# Backaction limit of sideband cooling in an integrated optomechanical cavity

A laser tuned below an optical resonance removes phonons from a mechanical mode of the cavity. The same light also adds phonons, through the quantum noise of its intensity. The six problems below derive the phonon number at which the two processes balance, and the seventh applies it to a silicon microdisk.

## Conventions and premises

- One optical mode of frequency $\omega_c$ couples to one mechanical mode of frequency $\Omega$. All frequencies in formulas are angular.
- $\kappa$ is the full energy decay rate of the loaded cavity: with the drive off, the photon number falls as $e^{-\kappa t}$. The field amplitude decays at $\kappa/2$.
- The detuning is $\Delta=\omega_L-\omega_c$, with $\omega_L$ the laser frequency. Negative $\Delta$ means a laser below resonance. The static shift of $\omega_c$ by the mean optical force is included in $\omega_c$.
- The interaction is $H_{\rm int}=-\hbar g_0\,a^\dagger a\,(b+b^\dagger)$, with $a$ and $b$ the photon and phonon operators.
- The drive is strong enough to linearise the field about its mean. With $\bar n$ the mean photon number, $g=g_0\sqrt{\bar n}$.
- The optical inputs carry vacuum noise about the coherent drive. Laser excess noise and heating by absorbed light are left out of the model.
- Coupling is weak: phonon transition rates in the steady state are small against both $\kappa$ and $\Omega$.

## Problem 1. Noise of the photon number

Find the spectrum of the photon-number fluctuations $\delta n$ in the driven cavity,

$$S(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle\delta n(t)\,\delta n(0)\rangle ,$$

without the mechanical coupling.

### Solution

In the frame rotating at $\omega_L$, write $a=\sqrt{\bar n}+d$, with the phase chosen so that the mean field is real. The fluctuation obeys

$$\dot d=\left(i\Delta-\frac{\kappa}{2}\right)d+\sqrt{\kappa}\,d_{\rm in},\qquad \langle d_{\rm in}(t)d_{\rm in}^\dagger(t')\rangle=\delta(t-t').$$

Here $d_{\rm in}$ combines the inputs of all loss channels. To first order in $d$, $\delta n=\sqrt{\bar n}\,(d+d^\dagger)$. In vacuum $\langle dd\rangle$, $\langle d^\dagger d\rangle$ and $\langle d^\dagger d^\dagger\rangle$ vanish, which leaves

$$\langle\delta n(t)\,\delta n(0)\rangle=\bar n\,\langle d(t)d^\dagger(0)\rangle=\bar n\,e^{i\Delta t-\kappa|t|/2}.$$

The Fourier integral gives a Lorentzian:

$$S(\omega)=\frac{\bar n\,\kappa}{(\omega+\Delta)^2+\kappa^2/4}.$$

For $\Delta\neq0$, $S(\Omega)$ and $S(-\Omega)$ differ. This asymmetry makes cooling possible.

## Problem 2. Rates of phonon removal and creation

Use first-order perturbation theory to find the rates at which the light takes the mechanical mode from $m$ phonons to $m-1$ and to $m+1$.

### Solution

The fluctuating part of the interaction is $-\hbar g_0\,\delta n\,(b+b^\dagger)$. In the interaction picture $b$ acquires the factor $e^{-i\Omega t}$. Summed over the final states of the light, the probability of losing one phonon in a time $\tau$ is

$$P_{m\to m-1}=g_0^2\,m\int_0^\tau\!dt_1\int_0^\tau\!dt_2\;e^{i\Omega(t_1-t_2)}\langle\delta n(t_1)\,\delta n(t_2)\rangle .$$

The correlation decays within a time of order $1/\kappa$. For $\tau\gg1/\kappa$ the double integral becomes $\tau S(\Omega)$. Weak coupling lets $\tau$ remain short against the time between transitions, so $P/\tau$ is a rate.

For phonon creation, $b^\dagger$ carries $e^{+i\Omega t}$. This replaces $S(\Omega)$ by $S(-\Omega)$ and $m$ by $m+1$. Hence

$$\Gamma_{m\to m-1}=m\,A_-,\qquad \Gamma_{m\to m+1}=(m+1)\,A_+,$$

$$A_\mp=\frac{g^2\kappa}{(\Delta\pm\Omega)^2+\kappa^2/4}.$$

The upper signs belong together. $A_-$ describes photons scattered up to $\omega_L+\Omega$, which take a phonon with them. $A_+$ describes photons scattered down to $\omega_L-\Omega$, which leave one behind.

## Problem 3. Steady state with a thermal bath

The mechanical mode also exchanges energy with a bath, at energy damping rate $\Gamma_m\ll\Omega$ and thermal occupation $n_{\rm th}$. Find the steady mean phonon number $n_f$ and the probability $p_0$ of the ground state.

### Solution

Light and bath together give the upward and downward coefficients

$$R_\uparrow=A_++\Gamma_m n_{\rm th},\qquad R_\downarrow=A_-+\Gamma_m(n_{\rm th}+1).$$

The mean phonon number obeys

$$\frac{d\langle m\rangle}{dt}=R_\uparrow(\langle m\rangle+1)-R_\downarrow\langle m\rangle .$$

With the optical damping rate $\Gamma_{\rm opt}=A_--A_+$, the steady state for $\Gamma_{\rm opt}+\Gamma_m>0$ is

$$n_f=\frac{A_++\Gamma_m n_{\rm th}}{\Gamma_{\rm opt}+\Gamma_m}.$$

Balance between neighbouring levels gives $p_{m+1}/p_m=R_\uparrow/R_\downarrow=r$. The distribution is therefore geometric, $p_m=(1-r)r^m$, with mean $r/(1-r)$. It follows that

$$p_0=1-r=\frac{1}{1+n_f}.$$

A mean phonon number below 1 is thus equivalent to a ground-state probability above one half. This is the criterion for ground-state cooling used below.

For $\Gamma_{\rm opt}>0$, define $n_{\min}=A_+/\Gamma_{\rm opt}$. Then

$$n_f-n_{\min}=\frac{\Gamma_m\,(n_{\rm th}-n_{\min})}{\Gamma_{\rm opt}+\Gamma_m}.$$

If the bath occupation exceeds $n_{\min}$, the mode stays above $n_{\min}$ and approaches it as $\Gamma_m/\Gamma_{\rm opt}$ and $\Gamma_m n_{\rm th}/\Gamma_{\rm opt}$ go to zero. So $n_{\min}$ is the floor set by optical backaction.

## Problem 4. The floor at $\Delta=-\Omega$

Evaluate $n_{\min}$ with the laser one mechanical frequency below resonance. What linewidth permits ground-state cooling at this detuning?

### Solution

At $\Delta=-\Omega$ the upper sideband lies on the optical resonance and the lower one lies $2\Omega$ below it:

$$A_-=\frac{4g^2}{\kappa},\qquad A_+=\frac{g^2\kappa}{4\Omega^2+\kappa^2/4}.$$

Their ratio is

$$\frac{A_-}{A_+}=\frac{4}{\kappa^2}\left(4\Omega^2+\frac{\kappa^2}{4}\right)=1+\frac{16\,\Omega^2}{\kappa^2}.$$

Since $n_{\min}=1/(A_-/A_+-1)$,

$$\boxed{\,n_{\min}=\left(\frac{\kappa}{4\Omega}\right)^2\,}$$

The coupling $g$ has cancelled. Within weak coupling, more laser power brings the mode closer to the floor but does not lower the floor.

The criterion $n_{\min}<1$ requires $\kappa<4\Omega$. This is weaker than the resolved-sideband condition $\kappa<\Omega$, under which the floor lies below $1/16$. A floor far below one phonon requires $\kappa\ll4\Omega$.

## Problem 5. The best detuning

Does another detuning give a lower floor?

### Solution

Put $\delta=-\Delta>0$. The rates of Problem 2 give

$$n_{\min}(\delta)=\frac{(\delta-\Omega)^2+\kappa^2/4}{4\,\delta\,\Omega}
=\frac{1}{4\Omega}\left(\delta+\frac{\Omega^2+\kappa^2/4}{\delta}\right)-\frac12 .$$

The bracket is a sum of two positive terms with a fixed product, so it is smallest when they are equal:

$$\delta_{\rm opt}=\sqrt{\Omega^2+\frac{\kappa^2}{4}},\qquad
n_{\rm opt}=\frac12\left(\sqrt{1+\frac{\kappa^2}{4\Omega^2}}-1\right).$$

For small $\kappa/\Omega$,

$$n_{\rm opt}=\frac{\kappa^2}{16\,\Omega^2}-\frac{\kappa^4}{256\,\Omega^4}+\dots$$

The two floors agree at leading order. At finite $\kappa$ the optimum lies at a larger detuning than $\Omega$ and its floor is lower. The condition $n_{\rm opt}<1$ becomes $\kappa<4\sqrt2\,\Omega$.

The two floors nearly coincide at small $\kappa/\Omega$ and separate as the linewidth grows. They are plotted against $\kappa/\Omega$ for the laser at $\Delta=-\Omega$ and at the best detuning, which is readjusted for each linewidth. The horizontal line marks the criterion for ground-state cooling, which the floor at the best detuning meets up to a larger linewidth.

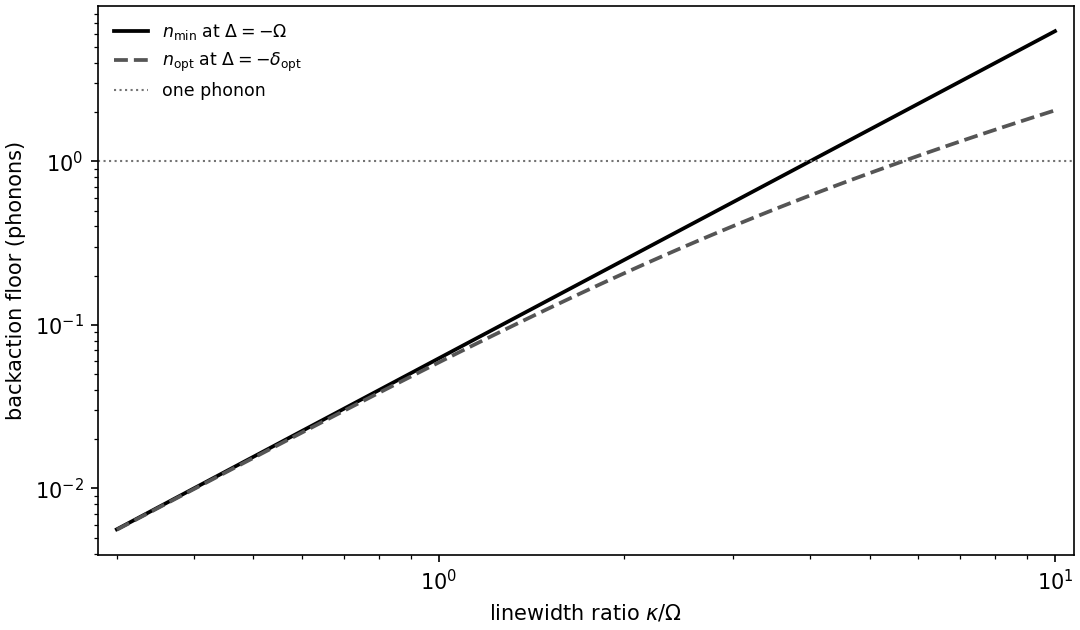

## Problem 6. A check without transition rates

Confirm the floor of Problem 4 from the linear equations of motion, with $\Gamma_m=0$. Use a model with assumed ratios $\kappa/\Omega$ = 2 and $g/\Omega$ = 0.001.

### Solution

Define quadratures by $d=(x+ip)/\sqrt2$ and $b=(q+iy)/\sqrt2$. The linearised equations for the vector $(x,p,q,y)$ have the drift matrix

$$M=\begin{pmatrix}-\kappa/2&-\Delta&0&0\\ \Delta&-\kappa/2&2g&0\\ 0&0&0&\Omega\\ 2g&0&-\Omega&0\end{pmatrix}.$$

Vacuum noise enters the first two components. The symmetrised covariance matrix $V$ therefore satisfies, in the steady state,

$$MV+VM^{T}+\frac{\kappa}{2}\,{\rm diag}(1,1,0,0)=0 .$$

For small $g$ the optical amplitudes decay at about $\kappa/2$ and the mechanical ones at about $\Gamma_{\rm opt}/2$. Both rates are positive at $\Delta=-\Omega$, so the steady state is reached.

The mean phonon number is $(V_{qq}+V_{yy}-1)/2$. Solving the linear system for $V$ gives 0.2500, while $(\kappa/4\Omega)^2$ gives 0.2500. This calculation uses neither the perturbative rates nor the phonon master equation.

## Problem 7. A silicon microdisk

A silicon microdisk has a mechanical mode at 100 MHz and a loaded optical quality factor of one million. Take an assumed optical wavelength of 1550 nm in vacuum.

1. Find the backaction floor at $\Delta=-\Omega$ and at the best detuning.
2. Find the loaded quality factor needed for a floor of 1 and for a floor of 0.01, both at $\Delta=-\Omega$.
3. Find the phonon number at a bath temperature of 4 K, for an assumed mechanical quality factor of 10⁵ and an assumed coupling $g/2\pi$ of 10 MHz, at $\Delta=-\Omega$.

### Solution

**Part 1.** The loaded quality factor gives the full energy decay rate, $\kappa=\omega_c/Q$. Because the detuning is tiny against $\omega_c$, the given wavelength fixes $\omega_c$ to the accuracy needed here.

| Quantity | Value |
|---|---|
| $\omega_c/2\pi$ | 193 THz |
| $\kappa/2\pi$ | 193 MHz |
| $\kappa/\Omega$ | 1.93 |
| $n_{\min}$ at $\Delta=-\Omega$ | 0.234 |
| $\delta_{\rm opt}/2\pi$ | 139 MHz |
| $n_{\rm opt}$ | 0.196 |

The linewidth exceeds the mechanical frequency, so the disk misses the condition $\kappa<\Omega$. It satisfies $\kappa<4\Omega$, and its backaction floor lies below one phonon. Retuning the laser to $\delta_{\rm opt}$ lowers the floor further.

**Part 2.** Inverting the boxed result for a target floor $n_*$ gives

$$Q=\frac{\omega_c}{4\,\Omega\sqrt{n_*}} .$$

A floor of 1 corresponds to $Q$ = 4.84 × 10⁵. A floor of 0.01 needs $Q$ = 4.84 × 10⁶.

**Part 3.** The bath occupation is $n_{\rm th}=1/(e^{\hbar\Omega/k_BT}-1)$ = 833, and $\Gamma_m=\Omega/Q_m$. The rates of Problem 4 give $\Gamma_{\rm opt}/2\pi$ = 1.68 MHz. The two contributions to $n_f$ are

- backaction, $A_+/(\Gamma_{\rm opt}+\Gamma_m)$ = 0.234;
- the thermal bath, $\Gamma_m n_{\rm th}/(\Gamma_{\rm opt}+\Gamma_m)$ = 0.497.

Their sum is $n_f$ = 0.730, with ground-state probability $p_0$ = 0.578. The thermal part is the larger one, so at this coupling the bath contributes more phonons than the light does.

The premise of weak coupling can now be checked. The mean total transition rate, $n_fR_\downarrow+(n_f+1)R_\uparrow$, is 0.022 of $\kappa$ and 0.042 of $\Omega$. Both ratios are small, as the rate equations require.

The phonon number in part 3 belongs to the model with its assumed wavelength, damping and coupling. The floor in part 1 depends on $\kappa/\Omega$ alone: for this disk at $\Delta=-\Omega$ it is 0.234 phonons.